# Electronic polarization overshoots an optical field

We integrated in time the motion of an undamped electronic oscillator with a resonance at 10 eV, the ions held fixed, driven at three wavelengths. Subtracting the response expected from the static susceptibility leaves the residuals in Fig. 1. Each has a crest at $t=0$, where the field peaks, and vanishes whenever its own field does. The polarization is therefore too large but not late.

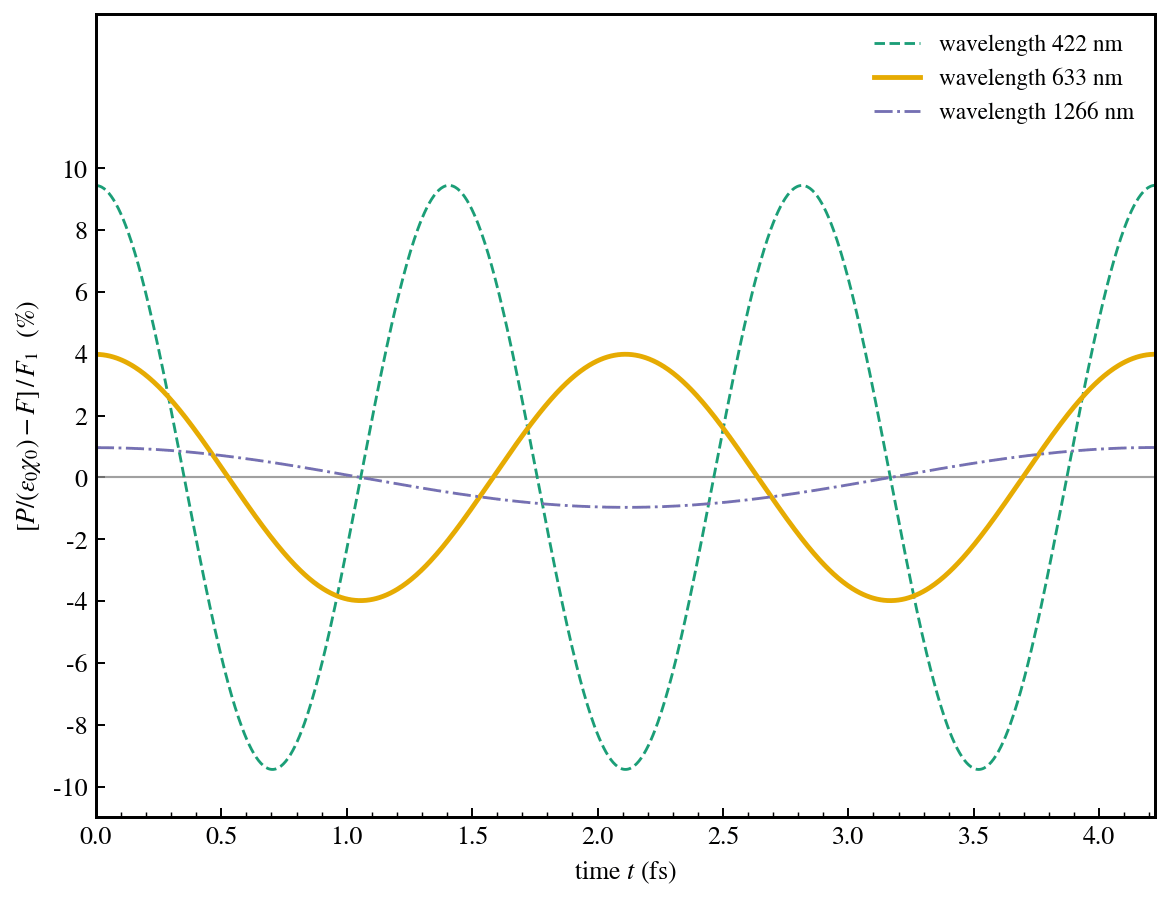

**Figure 1. Excess polarization at three optical frequencies.** Polarization $P$, divided by $\varepsilon_0\chi_0$, minus the driving field $F=F_1\cos\omega t$, in percent of the field amplitude $F_1$. Here $\chi_0$ is the static electronic susceptibility and $\varepsilon_0$ the vacuum permittivity. The grey zero line marks a purely static response. The field was switched on gradually before the interval shown.

## Scaling with wavelength

From 1266 to 422 nm the frequency triples. A purely quadratic law would raise the crest ninefold; the dashed teal crest is nearly ten times as high as the dash-dotted one. The whole excess comes from inertia. At maximum displacement, a fraction $x=(\omega/\omega_0)^2$ of the restoring force turns the charge around, where $\omega_0$ is the resonance frequency. Only the remaining $1-x$ balances the drive, so the crest height, as a fraction of $F_1$, is

$$A=\frac{x}{1-x}.$$

The numerator alone gives the ninefold rise. The denominator adds the rest, because a larger swing itself takes more force to reverse.

One curve thus suffices to predict another wavelength. Read $A$ from the solid yellow crest (633 nm) and convert it with $x=A/(1+A)$. At half that wavelength, 316.5 nm, $x$ is four times larger, and the formula returns an excess of about 18%, roughly twice the teal crest.

The same fraction applies to refractive-index data: in this model $n^2-1$, with $n$ the index at the chosen wavelength, exceeds $\chi_0$ by the fraction $A$. For another material, replace 10 eV by its effective electronic resonance and stay well below it, since $A$ diverges at $x=1$ where a real resonance is damped.